## Full settling in the energy per bit of a lumped modulator

Consider a silicon Mach–Zehnder modulator at 40 Gb/s. Its electrode is either a lumped capacitance $C$ or a lossless, velocity-matched line of impedance $Z$ = 50 Ω with a matched termination. Bits are independent, equally probable and NRZ, with period $T=1/B$. Voltages are measured from a fixed bias that drives no direct current; $C$ is taken as constant, and leakage and photocurrent as zero. Both electrodes must deliver the same swing $V_{pp}$.

### Where the assumption enters

A line driven at $\pm V_{pp}/2$ by an ideal source takes the power $V_{pp}^2/(4Z)$, hence
$$E_{\text{line}}=\frac{V_{pp}^2}{4ZB}.$$

The capacitor is charged through a series resistance $R$. If it settles fully within each bit, every transition dissipates $CV_{pp}^2/2$. A transition occurs with probability 1/2, so
$$E_0=\frac{CV_{pp}^2}{4},$$
and the lumped electrode wins when $C<1/(ZB)$. Full settling is the assumption examined here. It requires $x=e^{-T/RC}\to0$.

### Energy without full settling

Let the source switch between $\pm V/2$, with value $s_n$ in bit $n$, and let $v_n$ be the capacitor voltage at the end of that bit. Then
$$v_n=x\,v_{n-1}+(1-x)\,s_n .$$
The current decays as $e^{-t/RC}$ from $(s_n-v_{n-1})/R$, so the resistor dissipates
$$W_n=\frac C2\,(s_n-v_{n-1})^2(1-x^2).$$
Since $s_n$ has zero mean and is independent of $v_{n-1}$, the cross terms average to zero. In the stationary state
$$\langle v^2\rangle=\frac{V^2}{4}\,\frac{1-x}{1+x},\qquad
\langle W\rangle=\frac C2\left(\frac{V^2}{4}+\langle v^2\rangle\right)(1-x^2)=\frac{CV^2}{4}(1-x).$$

At fixed source swing the dissipation falls, but so does the swing delivered to the modulator. Define the delivered swing as the worst-case eye opening at the end of a bit. The lowest "one" follows a long run of zeros and reaches $V(1-2x)/2$; the highest "zero" is its negative. The opening is therefore $V(1-2x)$, which is positive for $x<1/2$. Restoring it to $V_{pp}$ requires $V=V_{pp}/(1-2x)$, and
$$E=\frac{CV_{pp}^2}{4}\,\frac{1-x}{(1-2x)^2}=\frac{CV_{pp}^2}{4}\left[1+3x+O(x^2)\right].$$
The first correction is the relative increase $3e^{-T/RC}$.

### Size at the given bit rate

Assume $R=Z$ and, for a model electrode, $C$ = 0.15 pF. Then $x$ = 0.0357. The first correction adds 10.7 % to the energy, and the full factor adds 11.8 %.

The uncorrected break-even lies at $C=1/(ZB)$ = 0.500 pF. There $RC=T$ and $x=e^{-1}$, and the full factor is 9.05. The lumped electrode thus costs 9.05 times as much as the line at the very point where full settling predicts equality.

With $y=RC/T=ZBC$, the corrected break-even satisfies
$$y\,\frac{1-e^{-1/y}}{(1-2e^{-1/y})^2}=1 .$$
For $x<1/2$ the left side increases with $y$, because
$$\frac{d}{dx}\frac{1-x}{(1-2x)^2}=\frac{3-2x}{(1-2x)^3}>0$$
and $x$ increases with $y$. The single root in this range is $y$ = 0.548. Under the stated premises the lumped electrode wins when
$$C<\frac{y}{ZB},$$
which is 0.274 pF here, instead of 0.500 pF.

The energy per bit of the lumped electrode, divided by $E_{\text{line}}$, is plotted against $C$ for $R=Z$ = 50 Ω, 40 Gb/s and equal delivered swing. With the full factor it reaches equality at 0.274 pF, where full settling still predicts a ratio of only 0.548. The first correction follows the full result at small $C$, but falls well below it towards the uncorrected break-even and so places equality at too large a capacitance.

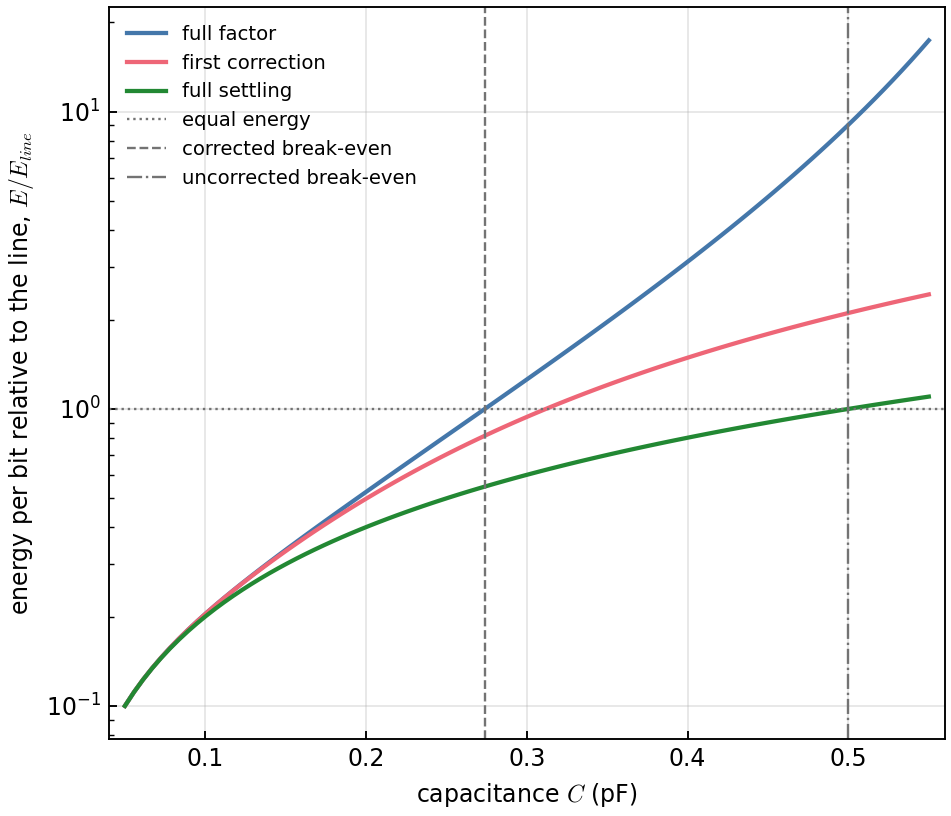

